# Second-harmonic gain in nonlinear electron resonance heating: limits and scaling

## Model and dimensionless groups

Consider a capacitive discharge made of one planar sheath of area $A$ in series with a uniform bulk of length $l$ and the same area. The ions are singly charged and immobile. The sheath has thickness $s(t)$ and contains positive ions of density $n_s$ and no other particles, so it holds the charge $Q=en_sAs$. Poisson's equation, with zero field at the sheath edge, gives the sheath voltage $en_ss^2/(2\varepsilon_0)$, which is quadratic in $Q$.

The bulk current $dQ/dt$ is carried by electrons of density $n_e$, mass $m$ and constant momentum-transfer frequency $\nu$. Their momentum balance gives the bulk an inductance $L=ml/(e^2n_eA)$ and a resistance $\nu L$. Particle currents through the sheath, the sheath voltage at the counter electrode and the displacement current in the bulk are omitted. The circuit equation is then

$$L\ddot Q+\nu L\dot Q+\frac{Q^2}{2e\varepsilon_0n_sA^2}=V_{\rm dc}+V_1\cos(\omega t+\varphi).\tag{1}$$

We seek solutions that have the period of the drive and satisfy $Q>0$. The bias $V_{\rm dc}$ takes the value that holds the time average of $Q$ at a given $Q_0=en_sAs_0$. The phase $\varphi$ is chosen so that the fundamental component of $Q$ is $a\cos\omega t$ with $a>0$. Linearizing about $Q_0$ gives the sheath capacitance $\varepsilon_0A/s_0$ and the series resonance frequency

$$\omega_0^2=\frac{s_0}{\varepsilon_0AL}=\omega_{pe}^2\,\frac{s_0}{l},\qquad \omega_{pe}^2=\frac{e^2n_e}{\varepsilon_0m}.$$

After division by $L$, with $Q_0$ and $a$ specified in place of the two voltages, the problem contains five quantities: $\omega$, $\omega_0$, $\nu$, $Q_0$ and $a$. They involve two dimensions, time and charge, so any ratio of powers is a function of three groups:

$$u=\left(\frac{2\omega}{\omega_0}\right)^2,\qquad \gamma=\frac{\nu}{\omega_0},\qquad \alpha=\frac{a}{Q_0}.$$

At frequency $2\omega$ the ratio of the omitted displacement current to the electron current is $2\omega|\nu+2i\omega|/\omega_{pe}^2=(s_0/l)\sqrt{u(u+\gamma^2)}$. The limits of large $u$ and large $\gamma$ below are taken with this ratio kept small.

Put $Q=Q_0(1+y)$, $\tau=\omega t$, $V_0=en_ss_0^2/(2\varepsilon_0)$ and $f=V_1/(2V_0)$. Since $L\omega_0^2Q_0=2V_0$, the time average of Eq. (1) gives $V_{\rm dc}=V_0(1+\langle y^2\rangle)$, and the remainder is

$$\frac u4\,y''+\frac{\gamma\sqrt u}{2}\,y'+y+\frac{y^2-\langle y^2\rangle}{2}=f\cos(\tau+\varphi),\tag{2}$$

where primes denote $d/d\tau$.

## The gain at leading order

Write $y=\operatorname{Re}\sum_{n\ge1}c_ne^{in\tau}$ with $c_1=\alpha$. Collecting the terms in $e^{in\tau}$ in Eq. (2) gives

$$D_nc_n+\frac14\sum_{k=1}^{n-1}c_kc_{n-k}+\frac12\sum_{k\ge1}c_{n+k}c_k^*=fe^{i\varphi}\,\delta_{n1},\tag{3}$$

$$D_n=1-\frac{n^2u}{4}+\frac{in\gamma\sqrt u}{2}.$$

Harmonic $n$ dissipates the mean power $P_n=\tfrac12\nu L\,(n\omega Q_0|c_n|)^2$ in the bulk. Multiplying Eq. (2) by $y'$ and averaging removes the inertial and sheath terms, which become total derivatives, and leaves

$$f\alpha\sin\varphi=\frac{\gamma\sqrt u}{2}\sum_{n\ge1}n^2|c_n|^2.$$

The source therefore supplies the whole dissipation at frequency $\omega$, and the sheath passes part of it to the harmonics without loss. We define the second-harmonic gain as $G=P_2/P_1=4|c_2|^2/\alpha^2$.

For $\alpha\to0$ at fixed $u$ and fixed $\gamma>0$, Eq. (3) makes $c_n$ of order $\alpha^n$. Its $n=2$ member gives $c_2=-\alpha^2/(4D_2)$, so the leading-order gain is

$$G_0=\frac{(a/2Q_0)^2}{\left(1-4\omega^2/\omega_0^2\right)^2+\left(2\nu\omega/\omega_0^2\right)^2}=\frac{\alpha^2}{4}H(u),\tag{4}$$

$$H(u)=\frac{1}{(1-u)^2+\gamma^2u}.$$

The sheath nonlinearity supplies the factor $\alpha^2/4$, and the linear response of the circuit at $2\omega$ supplies $H$.

## Low and high frequency

Hold $\alpha$ and $\gamma$ fixed. The denominator of $H$ is $1-(2-\gamma^2)u+u^2$, so $H(1/u)=u^2H(u)$. The expansion at small $u$ thus determines the one at large $u$:

$$G_0=\frac{\alpha^2}{4}\left[1+(2-\gamma^2)u+O(u^2)\right],\qquad u\to0,$$

$$G_0=\frac{\alpha^2}{4u^2}\left[1+\frac{2-\gamma^2}{u}+O(u^{-2})\right],\qquad u\to\infty.$$

At low frequency the gain is that of the sheath capacitance alone. At high frequency electron inertia makes it fall as $\omega^{-4}$. The two asymptotes cross at $u=1$, where $2\omega=\omega_0$.

Completing the square locates the maximum:

$$\frac1H=(u-u_p)^2+w^2,\qquad u_p=1-\frac{\gamma^2}{2},\qquad w^2=\gamma^2\left(1-\frac{\gamma^2}{4}\right).$$

A peak at positive frequency exists for $\gamma<\sqrt2$, and its height is $\alpha^2/(4w^2)$. For small $\gamma$ the half-maximum points lie at $u_p\pm w$. Using $u_p^2=1-w^2$, we find

$$\left(\sqrt{u_p+w}-\sqrt{u_p-w}\right)^2=2u_p-2\sqrt{1-2w^2}=\gamma^2+\frac{\gamma^4}{2}+O(\gamma^6).$$

Since $\omega=\omega_0\sqrt u/2$, the full width in drive frequency is

$$\Delta\omega=\frac\nu2\left[1+\frac{\gamma^2}{4}+O(\gamma^4)\right].\tag{5}$$

## Weak and strong damping

At fixed $u\ne1$, write $1/H=u(\gamma^2+\gamma_c^2)$ with $\gamma_c=|1-u|/\sqrt u$. Expanding in the smaller of the two terms gives

$$G_0=\frac{\alpha^2}{4(1-u)^2}\left[1-\frac{\gamma^2}{\gamma_c^2}+\dots\right],\qquad\gamma\ll\gamma_c,$$

$$G_0=\frac{\alpha^2}{4\gamma^2u}\left[1-\frac{\gamma_c^2}{\gamma^2}+\dots\right],\qquad\gamma\gg\gamma_c.$$

Detuning limits the gain in the first regime and collisions limit it in the second. The crossover lies at

$$\nu_c=\gamma_c\omega_0=\frac{|\omega_0^2-4\omega^2|}{2\omega}.$$

At fixed charge amplitude $P_1\propto\nu$, so $P_2\propto\nu/(\nu^2+\nu_c^2)$. The gain decreases monotonically with $\nu$, whereas the second-harmonic power has its maximum at $\nu=\nu_c$. At $u=1$ the detuning-limited regime disappears and $G_0=(\alpha/2\gamma)^2$.

For $\gamma>2$ the denominator has real factors:

$$\frac1H=(u+u_+)\left(u+\frac{1}{u_+}\right),\qquad u_+=\frac{\gamma^2-2+\gamma\sqrt{\gamma^2-4}}{2}=\gamma^2-2+O(\gamma^{-2}).$$

For $\gamma\gg1$ the single frequency crossover therefore splits into two, at $2\omega\simeq\omega_0^2/\nu$ and $2\omega\simeq\nu$. Between them the resistance controls the response and $G_0\propto\omega^{-2}$.

## Low and high electron density

Changing $n_e$ at fixed $\omega$, $\nu$, $s_0$, $l$ and $\alpha$ changes both $u$ and $\gamma$. Define

$$n_r=\frac{4\omega^2\varepsilon_0ml}{e^2s_0},\qquad\rho=\frac{\nu}{2\omega}.$$

Then $u=n_r/n_e$ and $\gamma^2u=\rho^2u^2$, and Eq. (4) becomes

$$G_0=\frac{\alpha^2}{4}\,\frac{n_e^2}{(n_e-n_r)^2+\rho^2n_r^2}.\tag{6}$$

Its two limits are

$$G_0=\frac{\alpha^2n_e^2}{4(1+\rho^2)n_r^2}\left[1+\frac{2n_e}{(1+\rho^2)n_r}+\dots\right],\qquad n_e\ll n_r,$$

$$G_0=\frac{\alpha^2}{4}\left[1+\frac{2n_r}{n_e}+\dots\right],\qquad n_e\gg(1+\rho^2)\,n_r.$$

Minimizing $(1-u)^2+\rho^2u^2$ places the peak at $n_e=(1+\rho^2)n_r$, with height $(\alpha^2/4)(1+\rho^{-2})$. For $\rho<1$ the gain is half of this at $n_e=(1+\rho^2)n_r/(1\pm\rho)$.

## Small amplitude and resonant saturation

The $n=3$ member of Eq. (3) gives $c_3=-\alpha c_2/(2D_3)=\alpha^3/(8D_2D_3)$ at leading order. This harmonic mixes with the fundamental and adds $\alpha c_3/2$ to the $n=2$ member, so that

$$c_2=-\frac{\alpha^2}{4D_2}\left[1+\frac{\alpha^2}{4D_2D_3}+O(\alpha^4)\right],$$

$$G=G_0\left[1+\frac{\alpha^2}{2}\operatorname{Re}\frac{1}{D_2D_3}+O(\alpha^4)\right].\tag{7}$$

The relative correction is $+\alpha^2/2$ for $u\to0$. At $u=1$, where $D_2=i\gamma$ and $D_3=-\tfrac54+\tfrac32i\gamma$, it is $-12\alpha^2/(25+36\gamma^2)$.

At $u=1$ the leading term of $c_2$ grows as $1/\gamma$, so the joint limit of small amplitude and weak damping needs its own ordering. Let $h\ll1$, and take $|c_2|\sim h$ and $\alpha\sim h^{3/2}$, with $\gamma$ and $|1-u|$ of order $h^2$ or smaller. Then $D_3\simeq-5/4$ and $D_4\simeq-3$, and Eq. (3) gives $c_3\simeq2\alpha c_2/5$ and $c_4\simeq c_2^2/12$. Inserting these in the terms $\alpha c_3/2$ and $c_4c_2^*/2$ of the $n=2$ member yields, through order $h^4$,

$$\left(1-u+\frac{\alpha^2}{5}+\frac{|c_2|^2}{24}+i\gamma\right)c_2=-\frac{\alpha^2}{4}.\tag{8}$$

Both nonlinear terms act as a detuning, and they are equal when $G=96/5$. The gain in Eq. (8) reaches $(\alpha/2\gamma)^2$ when the real part of the bracket vanishes, at

$$u=1+\frac{\alpha^2}{5}+\frac{\alpha^4}{384\gamma^2}.$$

At fixed mean charge, increasing the amplitude thus moves the peak to higher frequency.

To isolate the detuning that the second harmonic produces by itself, set $u=1+\alpha^2/5$ and $z=|c_2|^2/(24\gamma)$. The squared modulus of Eq. (8) becomes

$$z(1+z^2)=\lambda,\qquad\lambda=\left(\frac{\alpha}{\alpha_*}\right)^4,\qquad\alpha_*=(384\gamma^3)^{1/4},$$

and the gain is $G=96\gamma z/\alpha^2=(\alpha/2\gamma)^2/(1+z^2)$. The cubic has one real root, which is $z=\lambda-\lambda^3+\dots$ for small $\lambda$ and $z=\lambda^{1/3}(1-\tfrac13\lambda^{-2/3}+\dots)$ for large $\lambda$. Hence

$$G=\left(\frac{\alpha}{2\gamma}\right)^2\left[1-\lambda^2+\dots\right],\qquad\alpha\ll\alpha_*,$$

$$G=4\left(\frac6\alpha\right)^{2/3}\left[1-\frac{1}{3\lambda^{2/3}}+\dots\right],\qquad\alpha_*\ll\alpha\ll1.$$

In the second, saturated regime the leading term is independent of the collision frequency and decreases with amplitude. Eliminating $\alpha$ gives $G^2=(24/\gamma)\,z/(1+z^2)$, so at this tuning the largest gain is $\sqrt{12/\gamma}$, reached at $z=1$. There $|c_2|=\sqrt{24\gamma}$, and the ordering requires $24\gamma\ll1$.

A separate crossover is equal heating by the two harmonics. By Eq. (4), $G_0=1$ at $\alpha_1=2|D_2|$, which is $2\gamma$ at $u=1$. At $\alpha=2\gamma$ we have $\lambda=\gamma/24$. For weak damping, $P_2$ therefore overtakes $P_1$ before saturation sets in.

## Prescribed voltage

The $n=1$ member of Eq. (3) relates the charge amplitude to the applied voltage:

$$fe^{i\varphi}=\alpha D_1\left[1-\frac{\alpha^2}{8D_1D_2}+O(\alpha^4)\right].$$

At leading order $\alpha=f/|D_1|$. Since $|D_1|^{-2}=H(u/4)$,

$$G_0=\frac{f^2}{4}\,H(u)\,H(u/4).$$

The frequency limits are now $(f^2/4)[1+\tfrac54(2-\gamma^2)u+\dots]$ for small $u$ and $(4f^2/u^4)[1+5(2-\gamma^2)/u+\dots]$ for large $u$. The high-frequency gain falls as $\omega^{-8}$ at fixed voltage, compared with $\omega^{-4}$ at fixed charge amplitude. At $u=1$,

$$G_0=\left(\frac{V_1}{3\gamma V_0}\right)^2\frac{1}{1+4\gamma^2/9},$$

so for weak damping equal heating occurs at $V_1\simeq3\gamma V_0$.

## A model oxygen discharge

Take an oxygen discharge driven at 13.56 MHz with $\alpha=$ 0.2. Immobile negative ions complete the charge balance of the bulk and carry no current. The following parameters are assumed, and all results below belong to this model:

- electron density $n_e=$ 3 × 10⁸ cm$^{-3}$ and sheath ion density $n_s=$ 2 × 10⁹ cm$^{-3}$;
- bulk length $l=$ 10 cm, mean sheath thickness $s_0=$ 3 mm and area $A=$ 300 cm$^2$;
- momentum-transfer frequency $\nu=$ 2 × 10⁷ s$^{-1}$.

They give $\omega_0/2\pi=$ 26.94 MHz, $u=$ 1.014, $\gamma=$ 0.118 and $V_0=$ 163 V. The displacement-current ratio at $2\omega$ is 0.031.

The response factor is $H=$ 69.7, which raises the gain from its low-frequency value of 0.010 to $G_0=$ 0.697. The dissipated powers are $P_1=$ 0.952 W and, at leading order, $P_2=$ 0.664 W. Equation (7) gives $G=$ 0.695. Solving Eq. (3) with four harmonics gives $G=$ 0.693 and $V_1=$ 49.3 V. For that solution $\sum_n|c_n|=$ 0.29, which is less than one and so ensures $Q>0$.

The peaks and crossovers lie as follows, with each parameter varied separately.

| Quantity | Value |
|---|---|
| Drive frequency of largest $G_0$ at fixed $\alpha$ | 13.42 MHz |
| Full width $\Delta\omega/2\pi$, Eq. (5) | 1.60 MHz |
| Damping crossover $\nu_c$ | 2.3 × 10⁶ s$^{-1}$ |
| Electron density of largest $G_0$ | 3.08 × 10⁸ cm$^{-3}$ |
| Half-maximum densities | 2.76 × 10⁸ and 3.49 × 10⁸ cm$^{-3}$ |
| Equal-heating amplitude $\alpha_1$ | 0.240 |
| Saturation scale $\alpha_*$ | 0.892 |

The operating point lies within the half-maximum width of the resonance. It has $\nu>\nu_c$, so collisions limit the gain. Its saturation parameter is $\lambda=$ 0.0025. The point $z=1$ would need $|c_2|=$ 1.68, which exceeds one, so at this collision frequency the saturated regime lies outside the ordering $h\ll1$.

At the same drive frequency and amplitude, Eq. (6) gives the passage from the inertial regime through resonance to the capacitive regime:

| $n_e$ (cm$^{-3}$) | $u$ | $G_0$ |
|---|---|---|
| 10⁸ | 3.04 | 0.00233 |
| 2 × 10⁸ | 1.52 | 0.0330 |
| 3 × 10⁸ | 1.01 | 0.697 |
| 5 × 10⁸ | 0.608 | 0.0631 |
| 3 × 10⁹ | 0.101 | 0.0124 |

At the lowest density electron inertia holds the gain below $\alpha^2/4$, and at the highest the gain approaches $\alpha^2/4$ from above.

The resonant peak between these two regimes flattens as the collision frequency rises, and it moves away from $n_r=$ 3.04 × 10⁸ cm$^{-3}$ to the higher density $(1+\rho^2)n_r$. The curves show Eq. (6) against $n_e$ for the model value $\nu=$ 2 × 10⁷ s$^{-1}$ and for 6.0 × 10⁷ and 2.0 × 10⁸ s$^{-1}$, with the drive at 13.56 MHz, $\alpha=$ 0.2 and the geometry unchanged. All three tend to the same capacitive limit $\alpha^2/4$ at high density.

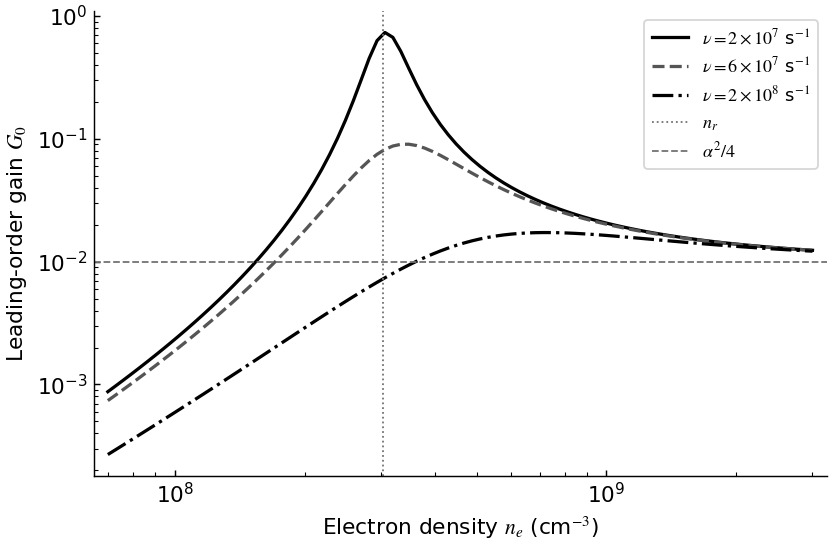

